# Multivalley Mott criterion from Thomas-Fermi screening: solution key

## Question

A semiconductor with $v$ equivalent conduction valleys contains single donors of charge $+e$, each of which contributes one electron. Screening by the electrons weakens the attraction of each donor.

1. Find the Thomas-Fermi screening wavevector $k_{TF}$ as a function of the electron density $n$.
2. Find the value of $k_{TF}a$ at which the screened donor loses its last bound state, where $a$ is the effective Bohr radius.
3. Deduce the critical density $n_c$.
4. Evaluate $n_c$ for a model of phosphorus in silicon with six valleys.

## Premises and conventions

- SI units are used, and $e>0$. The host has a static relative permittivity $\varepsilon$ that does not depend on $n$.
- Each valley has the same isotropic effective mass $m$ and a twofold spin degeneracy. Valleys are not coupled.
- The temperature is zero. The electrons form a uniform gas, neutralised on average by the donor charges.
- The gas responds to one donor according to the linearised Thomas-Fermi approximation, taken at all distances.
- The critical density is defined as the density at which one electron ceases to have a bound state in the screened field of one donor. A bound state means a normalisable state of negative energy.

The effective Bohr radius is
$$a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{me^2}.$$

## Part 1: screening wavevector

Let $E_F$ be the Fermi energy measured from the valley minimum, and $k_F=\sqrt{2mE_F}/\hbar$. Each valley holds $k_F^3/(3\pi^2)$ electrons per volume, so
$$n=\frac{v\,k_F^3}{3\pi^2}=\frac{v\,(2mE_F)^{3/2}}{3\pi^2\hbar^3},\qquad \frac{\partial n}{\partial E_F}=\frac{v\,m\,k_F}{\pi^2\hbar^2}.$$

Put a donor at the origin and call its screened electrostatic potential $\phi(r)$. An electron has potential energy $-e\phi$. In the Thomas-Fermi approximation the local Fermi energy becomes $E_F+e\phi$, and to first order the density changes by
$$\delta n=e\phi\,\frac{\partial n}{\partial E_F}.$$
The induced charge density is $-e\,\delta n$. Away from the origin Poisson's equation therefore reads
$$\nabla^2\phi=\frac{e\,\delta n}{\varepsilon_0\varepsilon}=k_{TF}^2\phi,\qquad k_{TF}^2=\frac{e^2}{\varepsilon_0\varepsilon}\frac{\partial n}{\partial E_F}.$$

For a spherical potential $\nabla^2\phi=(r\phi)''/r$, so $r\phi$ is a combination of $e^{-k_{TF}r}$ and $e^{k_{TF}r}$. The condition $\phi\to0$ at infinity removes the growing term. Gauss's law on a sphere shrinking to the donor fixes the remaining amplitude:
$$\phi(r)=\frac{e}{4\pi\varepsilon_0\varepsilon\,r}\,e^{-k_{TF}r}.$$

The definition of $a$ gives $e^2m/(\varepsilon_0\varepsilon\hbar^2)=4\pi/a$. Inserting the density of states yields
$$\boxed{k_{TF}^2=\frac{4v\,k_F}{\pi a},\qquad k_F=\left(\frac{3\pi^2n}{v}\right)^{1/3}}$$

Hence $k_{TF}^2\propto v^{2/3}n^{1/3}$. At fixed density, more valleys mean stronger screening.

## Part 2: loss of the last bound state

### Reduction to one parameter

Write the radial wavefunction as $u(r)/r$ with $u(0)=0$, and set $s=k_{TF}r$. Measure energy in units of $\hbar^2k_{TF}^2/(2m)$. Since $e^2/(4\pi\varepsilon_0\varepsilon)=\hbar^2/(ma)$, the s-wave equation becomes
$$-u''-\lambda\,w(s)\,u=\epsilon u,\qquad w(s)=\frac{e^{-s}}{s},\qquad \lambda=\frac{2}{k_{TF}a}.$$
Its energy functional is
$$\mathcal E[u]=\int_0^\infty u'^2\,ds-\lambda\int_0^\infty w\,u^2\,ds.$$
For angular momentum $l\ge1$ the functional gains the non-negative term $\int l(l+1)u^2/s^2\,ds$. If $\mathcal E$ is never negative for s waves, no other partial wave has a bound state either.

### Threshold as an eigenvalue

Let $f=u'$, so that $u(s)=\int_0^s f(p)\,dp$. Interchanging integrations gives
$$\int_0^\infty w\,u^2\,ds=\int_0^\infty\!\!\int_0^\infty f(p)\,T(p,q)\,f(q)\,dp\,dq,\qquad T(p,q)=E_1(\max(p,q)),$$
where $E_1(x)=\int_x^\infty e^{-s}/s\,ds$. The kernel is symmetric, and its quadratic form is non-negative. The area of the region $\max(p,q)<x$ is $x^2$, so the integral of $T^2$ is
$$\int_0^\infty 2x\,E_1(x)^2dx=2\int_0^\infty x\,e^{-x}E_1(x)\,dx.$$
The boundary terms of this integration by parts vanish. Interchanging integrations once more,
$$2\int_0^\infty\frac{e^{-s}}{s}\left[1-(1+s)e^{-s}\right]ds=2\left(\ln2-\frac12\right)=2\ln2-1.$$
This is finite, so $T$ is a Hilbert-Schmidt operator with eigenvalues $\mu_1\ge\mu_2\ge\dots\ge0$ and
$$\sum_n\mu_n^2=2\ln2-1.$$

The largest eigenvalue decides whether a bound state exists:

- If $\lambda\mu_1\le1$, then $\int w u^2\,ds\le\mu_1\int u'^2\,ds$ gives $\mathcal E\ge0$, and there is no bound state.
- If $\lambda\mu_1>1$, the top eigenfunction $f$ gives a $u$ with $\mathcal E<0$. To make it normalisable, multiply $u$ by a factor that equals 1 up to $s=R$ and falls linearly to 0 at $s=2R$. Because $u'$ is square integrable, $u^2/s\to0$. The added gradient term $R^{-2}\int_R^{2R}u^2\,ds$ then vanishes as $R\to\infty$, and so does the cross term by the Cauchy-Schwarz inequality. A normalisable function with $\mathcal E<0$ exists. The potential vanishes at infinity, so the spectrum below zero consists of bound states, and at least one exists.

With $\lambda=2/(k_{TF}a)$, a bound state exists precisely when
$$k_{TF}a<\kappa_c,\qquad \kappa_c=2\mu_1.$$

### Bounds on the threshold

Take the trial functions $u_i=1-e^{-is}$, that is $f_i=i\,e^{-is}$, with $i=1,\dots,N$. The required matrices are
$$K_{ij}=\int_0^\infty f_if_j\,ds=\frac{ij}{i+j},\qquad W_{ij}=\int_0^\infty w\,u_iu_j\,ds=\ln\frac{(1+i)(1+j)}{1+i+j}.$$
The second integral follows by expanding the product and applying Frullani's formula $\int_0^\infty(e^{-\alpha s}-e^{-\beta s})\,ds/s=\ln(\beta/\alpha)$ to pairs of terms.

Let $\mu_1^{(N)}\ge\dots\ge\mu_N^{(N)}$ solve $Wc=\mu Kc$. By the min-max theorem $\mu_n^{(N)}\le\mu_n$ for each $n\le N$. The first of these inequalities bounds $\kappa_c$ from below. The others, inserted in the sum of squares, bound it from above:
$$2\mu_1^{(N)}\le\kappa_c\le2\left[2\ln2-1-\sum_{n=2}^N\left(\mu_n^{(N)}\right)^2\right]^{1/2}.$$

For $N=1$ the lower bound is $2W_{11}/K_{11}=4\ln(4/3)$. Diagonalisation gives the other rows, rounded to the figures shown.

| $N$ | lower bound on $\kappa_c$ | upper bound on $\kappa_c$ |
|---|---|---|
| 1 | 1.151 | 1.243 |
| 2 | 1.191 | 1.210 |
| 4 | 1.191 | 1.194 |
| 8 | 1.191 | 1.191 |

Both bounds in the last row round to the same two decimals. The last bound state is therefore lost at $k_{TF}a=\kappa_c$ with $\kappa_c$ = **1.19**.

## Part 3: critical density

Part 1 shows that $k_{TF}$ increases with $n$. The donor therefore has a bound state below one density and none at or above it. At that density $k_{TF}a=\kappa_c$, so
$$\frac{4v\,k_F}{\pi a}=\frac{\kappa_c^2}{a^2}\quad\Longrightarrow\quad k_Fa=\frac{\pi\kappa_c^2}{4v}.$$
Inserting this in $n=v k_F^3/(3\pi^2)$ gives
$$n_ca^3=\frac{v}{3\pi^2}\left(\frac{\pi\kappa_c^2}{4v}\right)^3=\frac{\pi\kappa_c^6}{192\,v^2}.$$
The cube root is the multivalley Mott criterion:
$$\boxed{n_c^{1/3}a=C\,v^{-2/3},\qquad C=\frac{\pi\kappa_c^2}{4(3\pi^2)^{1/3}}}$$
with $C$ = **0.36**. The lower and upper bounds on $\kappa_c$ give the same two decimals for $C$.

The exponent has a direct origin. Dividing the electrons among $v$ valleys lowers $k_F$ by $v^{-1/3}$ at fixed $n$, while the number of responding valleys raises the density of states by $v$. The net factor in $k_{TF}^2$ is $v^{2/3}$, which $n_c^{1/3}$ has to compensate.

**Status of the screening premise.** At the threshold
$$\frac{k_{TF}}{k_F}=\frac{4v}{\pi\kappa_c}.$$
The upper bound on $\kappa_c$ is below $4/\pi$, so this ratio exceeds 1 for every $v\ge1$. The potential then varies over a length $1/k_{TF}$ shorter than $1/k_F$. The slow variation that would justify a local density relation is absent, so the criterion rests on Thomas-Fermi screening as a premise of the model.

## Part 4: phosphorus in silicon, six-valley model

**Inputs.** The valley number is $v$ = 6. The permittivity is $\varepsilon$ = 11.7, the compiled value for silicon at 300 K (Ioffe Institute), inserted here as the constant of the zero-temperature model. The isotropic mass is an assumed parameter, $m$ = 0.3 $m_e$, with $m_e$ the free-electron mass. Phosphorus enters as a single donor of charge $+e$.

**Effective Bohr radius.** The definition gives $a$ = 2.06 nm.

**Critical density.** With the lower bound for $N=8$ as the value of $\kappa_c$,
$$n_c=\frac{\pi\kappa_c^6}{192\,v^2a^3}$$
evaluates to

**$n_c$ = 1.47 × 10¹⁷ cm⁻³.**

The upper bound on $\kappa_c$ would give 1.48 × 10¹⁷ cm⁻³, which limits the error from the threshold calculation.

**Check by substitution.** At this density $k_F$ = 0.0899 nm⁻¹. The formula of Part 1 then gives $k_{TF}$ = 0.577 nm⁻¹, and the product $k_{TF}a$ is 1.19, as required.

**Effect of the valleys.** With the same $m$ and $\varepsilon$ but a single valley, the critical density would be larger by the factor $v^2$ = 36, that is 5.30 × 10¹⁸ cm⁻³. These densities belong to the isotropic model with the assumed mass. Since $a\propto1/m$, they scale as $m^3$.

Six valleys give a larger $k_{TF}a$ than a single valley at every density $n$ in the figure, where both curves have $m$ = 0.3 $m_e$ and $\varepsilon$ = 11.7. A donor has a bound state only where the curve lies below the horizontal line at $\kappa_c$. The six-valley curve reaches this line at 1.47 × 10¹⁷ cm⁻³, the single-valley curve only at 5.30 × 10¹⁸ cm⁻³.

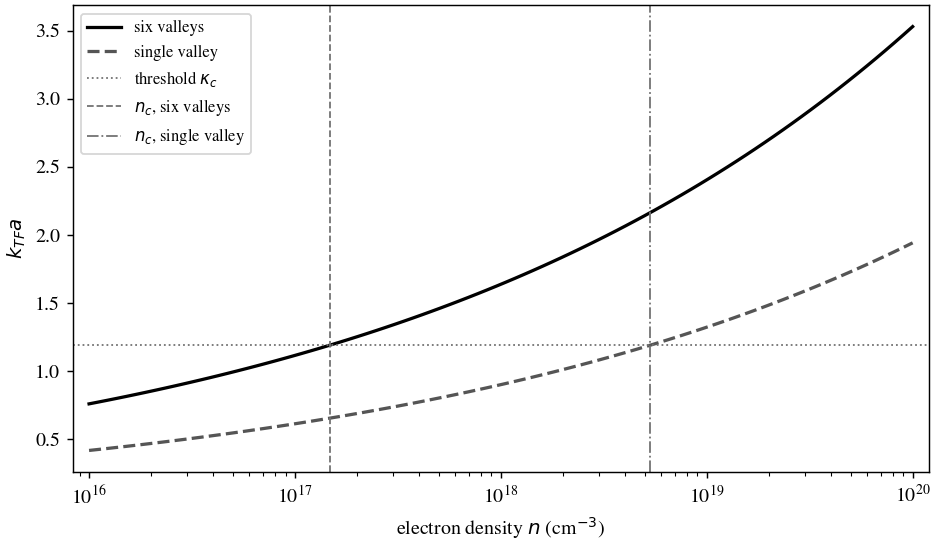

